# Perpendicular lattice expansion of a coherent film from excess arsenic

## Problem

A film of $\mathrm{In}_c\mathrm{Al}_{1-c}\mathrm{As}$ is grown at low temperature on InP(001). It contains excess arsenic in the form of antisites, that is, arsenic atoms on group-III sites, with number density $N$. In a free crystal the antisites change the lattice parameter by $\Delta a/a=bN$.

(a) Write the stress–strain law of the crystal with antisites and relate it to $b$.

(b) Find the perpendicular lattice parameter and the stress of a coherent film.

(c) Check the result by minimising the energy, and find the bounds on the elastic factor.

(d) Show how the 004 X-ray reflection gives $N$ and the arsenic excess.

(e) Find how an offset in alloy composition and a relaxation of the film enter the analysis.

(f) Evaluate the results for a model film lattice matched to InP.

## Premises and conventions

**P1. Crystal.** The film is a random zinc-blende alloy, cubic on average. Without antisites its free lattice parameter is $a_0$. The substrate is cubic with lattice parameter $a_s$. The mismatch of the stoichiometric alloy is

$$f=\frac{a_0-a_s}{a_s},$$

and "lattice matched" means $f=0$. All lattice parameters refer to the temperature of the measurement.

**P2. Defects.** The antisites are distributed uniformly and are the sole point defects. They replace In and Al in proportion to their abundance, so the indium fraction $c$ of the group-III atoms is unchanged. The density $N$ is counted per volume of the unstrained, defect-free crystal. The antisites act independently, and each adds to the energy a term linear in the strain. Averaged over the alloy surroundings, this term has the tetrahedral symmetry of the lattice site.

**P3. Elasticity.** The film obeys linear elasticity with cubic constants $C_{11}$, $C_{12}$ and $C_{44}$ that are independent of $N$. Its elastic energy is positive definite. Strains $\varepsilon_{ij}$ are tensor components measured from the free, defect-free crystal. Extension and tension are positive.

**P4. Geometry.** The axes $x$, $y$, $z$ lie along $[100]$, $[010]$, $[001]$, with $z$ normal to the film. The film is laterally unbounded and uniform, and all its (001) planes have the same square cell of side $a_\parallel$. Its top surface is free of traction, and there are no body forces. The substrate is rigid. The film is coherent, which means $a_\parallel=a_s$.

**P5. Diffraction.** Scattering is kinematic and refraction is omitted. The film and substrate peaks are treated separately, and the structure factor is taken as constant across a peak. The (001) planes of film and substrate are parallel. The Bragg angle $\theta$ is half the scattering angle, and $\lambda$ is the wavelength.

## Solution

### (a) Stress–strain law with antisites

**Step 1. Symmetry of the defect term.** By P2, one antisite adds an energy $-\sum_{ij}P_{ij}\varepsilon_{ij}$, where the symmetric tensor $P_{ij}$ is its elastic dipole. This tensor is unchanged by the rotations of the tetrahedral site.

The twofold rotation about $x$ reverses the signs of $y$ and $z$. It therefore reverses $P_{xy}$ and $P_{xz}$, so both vanish. The twofold rotation about $y$ removes $P_{yz}$ in the same way. The threefold rotation about $[111]$ permutes the three axes and makes the diagonal elements equal. Hence

$$P_{ij}=P\,\delta_{ij},$$

with a single constant $P$ that has the dimension of energy.

**Step 2. Energy and stress.** Adding the defect term to the elastic energy of a cubic crystal gives the strain-dependent part of the energy density:

$$\begin{aligned}w={}&\tfrac12C_{11}\left(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2\right)+C_{12}\left(\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx}\right)\\&+2C_{44}\left(\varepsilon_{xy}^2+\varepsilon_{yz}^2+\varepsilon_{zx}^2\right)-NP\left(\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz}\right).\end{aligned}\tag{1}$$

The stress is defined by $dw=\sum_{ij}\sigma_{ij}\,d\varepsilon_{ij}$, a sum in which each shear component appears twice. This gives

$$\sigma_{zz}=C_{11}\varepsilon_{zz}+C_{12}\left(\varepsilon_{xx}+\varepsilon_{yy}\right)-NP,\qquad \sigma_{xz}=2C_{44}\varepsilon_{xz}.\tag{2}$$

The other components follow by permuting the axes.

The matrix that links the three normal stresses to the three normal strains has $C_{11}$ on its diagonal and $C_{12}$ elsewhere. Its eigenvalue for the vector $(1,1,1)$ is $C_{11}+2C_{12}$. Its eigenvalue for the two vectors perpendicular to this one is $C_{11}-C_{12}$. The positive energy required by P3 therefore means

$$C_{11}+2C_{12}>0,\qquad C_{11}-C_{12}>0,\qquad C_{44}>0.\tag{3}$$

The first inequality plus twice the second gives $C_{11}>0$.

**Step 3. The free crystal.** In a free crystal all stresses vanish. By Eq. (2) the shear strains are then zero. The three equations for the normal strains have a unique solution, because the eigenvalues in Eq. (3) are not zero. That solution has three equal strains $\varepsilon_0$, with

$$\left(C_{11}+2C_{12}\right)\varepsilon_0-NP=0.$$

The free crystal thus stays cubic, and its strain is proportional to $N$. Setting $\varepsilon_0=bN$ identifies the coefficient $b$ and the free lattice parameter $a_f$ of the crystal with antisites:

$$b=\frac{P}{C_{11}+2C_{12}},\qquad a_f=a_0\left(1+bN\right).\tag{4}$$

In linear elasticity the relative change of volume is the trace of the strain, here $3bN$. Each antisite therefore adds a volume $3b$ to the free crystal.

Eliminating $P$ from Eq. (2) gives

$$\sigma_{zz}=C_{11}\left(\varepsilon_{zz}-bN\right)+C_{12}\left(\varepsilon_{xx}-bN\right)+C_{12}\left(\varepsilon_{yy}-bN\right),\tag{5}$$

and likewise for $\sigma_{xx}$ and $\sigma_{yy}$. The stress is set by the difference between the actual strain and the stress-free strain $bN$.

### (b) The coherent film

**Step 4. In-plane constraint.** By P4 every (001) plane has a square cell of side $a_\parallel$. The in-plane strains are therefore fixed throughout the film:

$$\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_\parallel=\frac{a_\parallel-a_0}{a_0},\qquad \varepsilon_{xy}=0.\tag{6}$$

We keep $a_\parallel$ general until Step 7, so that the intermediate results also serve in part (e).

**Step 5. Free surface.** Mechanical equilibrium without body forces requires $\sum_j\partial\sigma_{ij}/\partial x_j=0$. Lateral uniformity removes the derivatives with respect to $x$ and $y$, which leaves

$$\frac{d\sigma_{xz}}{dz}=\frac{d\sigma_{yz}}{dz}=\frac{d\sigma_{zz}}{dz}=0.$$

These three stresses are the components of the traction on a (001) plane. They vanish at the top surface and are independent of $z$, so they vanish at every depth.

From $\sigma_{xz}=\sigma_{yz}=0$ and $C_{44}>0$ it follows that $\varepsilon_{xz}=\varepsilon_{yz}=0$. The cell keeps its right angles and is tetragonal, and $C_{44}$ drops out of the problem.

**Step 6. Perpendicular strain.** Inserting Eq. (6) into Eq. (5) and setting $\sigma_{zz}=0$ gives

$$C_{11}\left(\varepsilon_{zz}-bN\right)+2C_{12}\left(\varepsilon_\parallel-bN\right)=0.$$

We define the elastic factor

$$K=1+\frac{2C_{12}}{C_{11}}.\tag{7}$$

The solution for the perpendicular strain is then

$$\varepsilon_{zz}=bN-\frac{2C_{12}}{C_{11}}\left(\varepsilon_\parallel-bN\right)=KbN-(K-1)\,\varepsilon_\parallel.\tag{8}$$

The perpendicular lattice parameter is $a_\perp=a_0(1+\varepsilon_{zz})$. With Eqs. (6) and (8),

$$a_\perp=a_0+Ka_0bN-(K-1)\left(a_\parallel-a_0\right).$$

The terms in $a_0$ add up to $Ka_0(1+bN)$, which is $Ka_f$ by Eq. (4). Hence

$$a_\perp=Ka_f-(K-1)\,a_\parallel.\tag{9}$$

**Step 7. Coherence.** We define the perpendicular expansion relative to the substrate as

$$\eta=\frac{a_\perp-a_s}{a_s}.$$

With $a_\parallel=a_s$, Eq. (9) becomes $a_\perp-a_s=K(a_f-a_s)$. By P1 and Eq. (4), $a_f=a_s(1+f)(1+bN)$, so

$$\eta=K\left[f+(1+f)\,bN\right].\tag{10}$$

If the stoichiometric alloy is lattice matched to the substrate, then $f=0$, and the required result follows:

$$\boxed{\;\eta=\frac{a_\perp-a_s}{a_s}=\left(1+\frac{2C_{12}}{C_{11}}\right)bN\;}\tag{11}$$

Equation (11) holds under P1–P4 with $f=0$. It includes a film on a stoichiometric substrate of its own material, for which $a_0=a_s$ by definition. The elastic constants in it are those of the film.

The two terms in Eq. (11) can be read from Eq. (8). The term $bN$ is the expansion that the free crystal would have. The term $2(C_{12}/C_{11})\,bN$ is the Poisson response to the elastic strain $-bN$ that the substrate imposes along each of the two in-plane axes.

**Step 8. In-plane stress.** The $xx$ counterpart of Eq. (5) is

$$\sigma_\parallel=\left(C_{11}+C_{12}\right)\left(\varepsilon_\parallel-bN\right)+C_{12}\left(\varepsilon_{zz}-bN\right).$$

Equation (8) gives $\varepsilon_{zz}-bN=-2(C_{12}/C_{11})(\varepsilon_\parallel-bN)$. Therefore

$$\sigma_\parallel=Y\left(\varepsilon_\parallel-bN\right),\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=\frac{\left(C_{11}-C_{12}\right)\left(C_{11}+2C_{12}\right)}{C_{11}}.\tag{12}$$

The biaxial modulus $Y$ is positive by Eq. (3). A coherent, lattice-matched film has $\varepsilon_\parallel=0$ and $\sigma_\parallel=-YbN$. Antisites with $b>0$ thus put the film under compression.

### (c) Energy check and bounds

**Step 9. Minimum of the energy.** For a coherent film with $f=0$, the in-plane strains are zero. The shear terms in Eq. (1) are least when the shear strains vanish. What remains is

$$w=\tfrac12C_{11}\varepsilon_{zz}^2-NP\,\varepsilon_{zz}.$$

Since $C_{11}>0$, this has a minimum, located at

$$\varepsilon_{zz}=\frac{NP}{C_{11}}=\frac{C_{11}+2C_{12}}{C_{11}}\,bN.\tag{13}$$

Here $a_0=a_s$, so $\varepsilon_{zz}=\eta$, and Eq. (13) agrees with Eq. (11). The factor $K$ is a ratio of two stiffnesses. The same defect stress $NP$ acts against $C_{11}+2C_{12}$ in the free crystal and against $C_{11}$ in the clamped film.

**Step 10. Bounds.** Dividing the first two inequalities of Eq. (3) by $C_{11}$ gives $-\tfrac12<C_{12}/C_{11}<1$. It follows that

$$0<K<3,$$

with $K>1$ when $C_{12}>0$. The relative volume change of the lattice-matched film is $KbN$. For $b>0$ this is less than the value $3bN$ of the free crystal, so the film does not transfer its whole free volume expansion into the growth direction.

The factor can also be written with the Poisson ratio $\nu$ for a load along a cube axis. For a defect-free crystal loaded along $x$, the conditions $\sigma_{yy}=\sigma_{zz}=0$ give $C_{12}\varepsilon_{xx}+(C_{11}+C_{12})\varepsilon_{yy}=0$. Hence

$$\nu=-\frac{\varepsilon_{yy}}{\varepsilon_{xx}}=\frac{C_{12}}{C_{11}+C_{12}},\qquad K=\frac{1+\nu}{1-\nu}.$$

### (d) From the X-ray peak to the antisite density

**Step 11. Position of the film peak.** In a symmetric scan the scattering vector lies along $z$ and has magnitude $q=(4\pi/\lambda)\sin\theta$. Let the film be $n$ cells thick, so that its thickness is $t=na_\perp$. By P5 the amplitudes of the cells add, and the geometric series gives the intensity

$$I(q)\propto\left|\sum_{j=0}^{n-1}e^{\,iqja_\perp}\right|^2=\frac{\sin^2\left(nqa_\perp/2\right)}{\sin^2\left(qa_\perp/2\right)}.\tag{14}$$

The main maxima lie at $q=2\pi l/a_\perp$ with integer $l$. The first zeros lie at a distance $2\pi/t$ on either side of each maximum.

A zinc-blende cell contains four atomic planes spaced by $a_\perp/4$. For $l=4$ neighbouring planes differ in phase by $2\pi$, so all four scatter in phase and the 004 reflection is allowed. Setting $q=8\pi/a_\perp$ for the film and $q=8\pi/a_s$ for the substrate gives the two Bragg angles:

$$\sin\theta_f=\frac{2\lambda}{a_\perp},\qquad \sin\theta_s=\frac{2\lambda}{a_s}.\tag{15}$$

**Step 12. Expansion from the peak separation.** Let $\Delta\theta=\theta_f-\theta_s$, in radians. The ratio of the two relations in Eq. (15) is $a_\perp/a_s=\sin\theta_s/\sin\theta_f$, so

$$\eta=\frac{\sin\theta_s}{\sin\left(\theta_s+\Delta\theta\right)}-1.\tag{16}$$

The addition theorem turns the fraction into $1/(\cos\Delta\theta+\cot\theta_s\sin\Delta\theta)$. Expanding in $\Delta\theta$ gives

$$\eta=-\Delta\theta\cot\theta_s+\left(\tfrac12+\cot^2\theta_s\right)\Delta\theta^2+O\left(\Delta\theta^3\right).\tag{17}$$

An expanded film therefore has its peak on the low-angle side of the substrate peak.

**Step 13. Removal of the elastic factor.** For $f=0$, Eq. (11) can be inverted:

$$\boxed{\;N=\frac{\eta}{Kb}=\frac{C_{11}}{C_{11}+2C_{12}}\,\frac{1}{b}\left[\frac{\sin\theta_s}{\sin\left(\theta_s+\Delta\theta\right)}-1\right]\;}\tag{18}$$

To first order in $\Delta\theta$ this is $N=-\Delta\theta\cot\theta_s/(Kb)$. Identifying $\eta$ directly with the free expansion $bN$ would give $KN$ in place of $N$. The peak separation and $K$ determine the product $bN$, so $b$ has to be supplied independently.

**Step 14. Resolution.** We call the two peaks resolved when the substrate peak lies beyond the first zero of the film peak. Their separation in $q$ is

$$\frac{8\pi}{a_s}-\frac{8\pi}{a_\perp}=\frac{8\pi\eta}{a_\perp}.$$

Dividing by the distance $2\pi/(na_\perp)$ to the first zero gives $4n\eta$. For $f=0$ and $b>0$ the criterion $4n\eta>1$ becomes

$$N>N_{\min}=\frac{1}{4nKb}.\tag{19}$$

**Step 15. Arsenic excess.** A cubic cell of volume $a_0^3$ has four group-III sites and four arsenic sites. The fraction of group-III sites occupied by arsenic is therefore

$$y=\frac{Na_0^3}{4},\tag{20}$$

and the formula of the film is $(\mathrm{In}_c\mathrm{Al}_{1-c})_{1-y}\mathrm{As}_{1+y}$. Arsenic makes up a fraction $(1+y)/2$ of all atoms, which exceeds the stoichiometric value $1/2$ by $y/2$. Each antisite adds one arsenic atom and removes one group-III atom, so the density of arsenic atoms exceeds that of group-III atoms by $2N$.

### (e) Composition offset and relaxation

**Step 16. Composition offset.** If $f$ is not zero, Eq. (10) gives

$$N=\frac{\eta/K-f}{(1+f)\,b}.\tag{21}$$

We take the elastic constants, and hence $K$, to be independent of $c$, and the lattice parameter of the stoichiometric alloy to be linear in composition (Vegard's law). Then $f=g\,(c-c_0)$, where $c_0$ is the lattice-matched indium fraction and $g=a_s^{-1}\,da_0/dc$.

At fixed $K$, Eq. (9) shows that composition and antisites affect the dimensions of the coherent cell through the single quantity $a_f$. The Bragg peak positions of one film therefore cannot separate them. In particular, a stoichiometric film with $f=bN$ has the same peak positions as a lattice-matched film with the same $K$ and antisite density $N$. The equivalent composition offset is

$$c-c_0=\frac{bN}{g}.\tag{22}$$

A coherent reference film with the same $c$ and no antisites separates the two contributions. By Eq. (10) its expansion is $\eta_{\mathrm{ref}}=Kf$. Subtraction gives $\eta-\eta_{\mathrm{ref}}=K(1+f)\,bN=(K+\eta_{\mathrm{ref}})\,bN$, and so

$$N=\frac{\eta-\eta_{\mathrm{ref}}}{\left(K+\eta_{\mathrm{ref}}\right)b}.\tag{23}$$

**Step 17. Relaxation.** We now drop the condition of coherence and keep the rest of P4. Define the degree of relaxation $\rho$ by $a_\parallel=a_s+\rho\,(a_f-a_s)$. Equation (9) then gives

$$\eta=\left[K-(K-1)\,\rho\right]\frac{a_f-a_s}{a_s}.\tag{24}$$

The elastic factor runs from $K$ for a coherent film, $\rho=0$, to 1 for a fully relaxed film, $\rho=1$.

The asymmetric 224 reflection determines which case applies. Its scattering vector has the components

$$q_\parallel=\frac{4\sqrt2\,\pi}{a_\parallel},\qquad q_\perp=\frac{8\pi}{a_\perp}$$

along $[110]$ and $[001]$. The film is coherent when it has the same $q_\parallel$ as the substrate. For any $\rho$, the two components give $a_\parallel$ and $a_\perp$, and Eqs. (9) and (4) then give

$$a_f=\frac{a_\perp+(K-1)\,a_\parallel}{K},\qquad N=\frac{a_f-a_0}{b\,a_0}.$$

### (f) Numerical illustration

We take a model of low-temperature InAlAs on InP that satisfies P1–P5 with $f=0$. Its parameters are assumed, and the results below are those of the model.

| Assumed parameter | Value |
|---|---|
| Lattice parameter $a_s=a_0$ | 0.587 nm |
| Elastic constant $C_{11}$ of the film | 100 GPa |
| Elastic constant $C_{12}$ of the film | 45 GPa |
| Expansion coefficient $b$ | 0.007 nm³ |
| Vegard coefficient $g$ | 0.07 |

The data of the exercise are a wavelength of 0.154 nm, a film 1700 cells thick, and a 004 film peak that lies 0.04° below the substrate peak in $\theta$.

**Elastic quantities.** Equations (7), (12) and (4) give $K$ = 1.90, $Y$ = 104.5 GPa and $P$ = 8.30 eV.

**Perpendicular expansion.** By Eq. (15), $\theta_s$ = 31.648°, so the film peak is at $\theta_f$ = 31.608°. Equation (16) gives $\eta$ = 0.001134, which corresponds to $a_\perp$ = 0.587666 nm. The linear term of Eq. (17) contributes 0.001133 and the quadratic term 1.5 × 10⁻⁶.

**Antisite density.** Dividing $\eta$ by $K$ gives the free expansion $bN$ = 5.97 × 10⁻⁴. Equation (18) then gives $N$ = 8.53 × 10¹⁹ cm⁻³. Omitting the elastic factor would give 1.62 × 10²⁰ cm⁻³, which is too high by 90 %.

**Stoichiometry.** By Eq. (20), arsenic occupies 0.431 % of the group-III sites. The arsenic atom fraction is 50.22 %.

**Stress.** The defect stress is $NP$ = 113 MPa. It equals $C_{11}\eta$, so $\sigma_{zz}=0$ as the free surface requires. Equation (12) gives the compressive in-plane stress $\sigma_\parallel$ = −62.4 MPa.

**Resolution.** The film is 999 nm thick, and $4n\eta$ = 7.7. This exceeds 1, so the peaks are resolved. The limit set by Eq. (19) is $N_{\min}$ = 1.1 × 10¹⁹ cm⁻³.

Step 14, the resolution criterion, is illustrated by the 004 intensity of Eq. (14), plotted relative to its maximum for two coherent films 1700 cells thick at a wavelength of 0.154 nm. The peak of the model film lies 0.04° below the substrate angle and is well clear of it, whereas for $N=N_{\min}$ the first zero of the film peak falls on that angle. The free expansion $bN$ alone would shift the peak of the model film by only 0.021°, and the Poisson response supplies the rest.

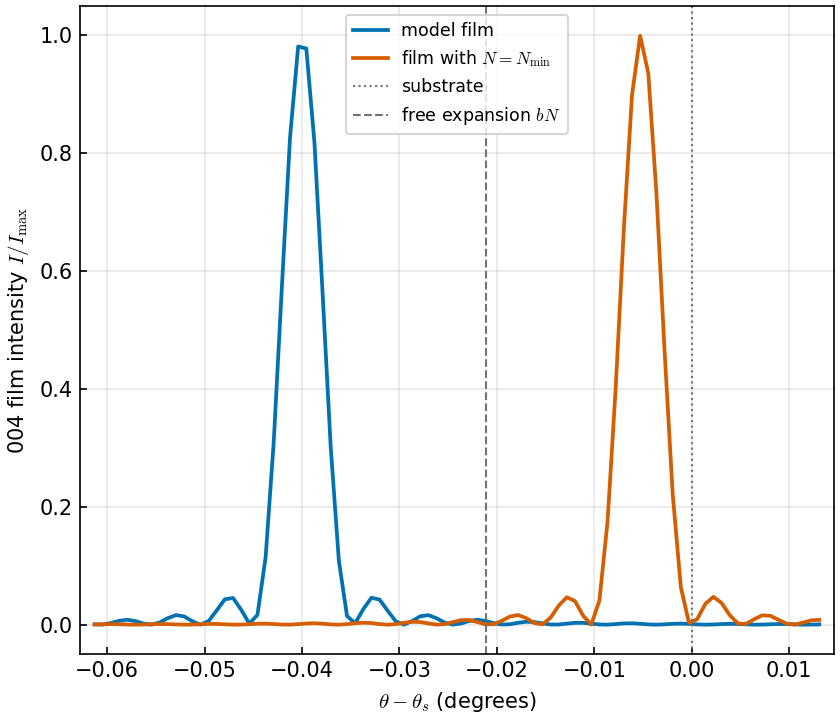

**Sensitivity to composition.** Suppose that the indium fraction exceeded $c_0$ by 0.001. The same peak separation would then correspond, by Eq. (21), to $N$ = 7.53 × 10¹⁹ cm⁻³, which is lower by 12 %. By Eq. (22), an offset of 0.0085 in the indium fraction would produce the whole separation without any antisites.

**Answer.** The coherent, lattice-matched model film has a perpendicular expansion of 0.00113. This is 1.90 times its free expansion and corresponds to an antisite density of **8.53 × 10¹⁹ cm⁻³**.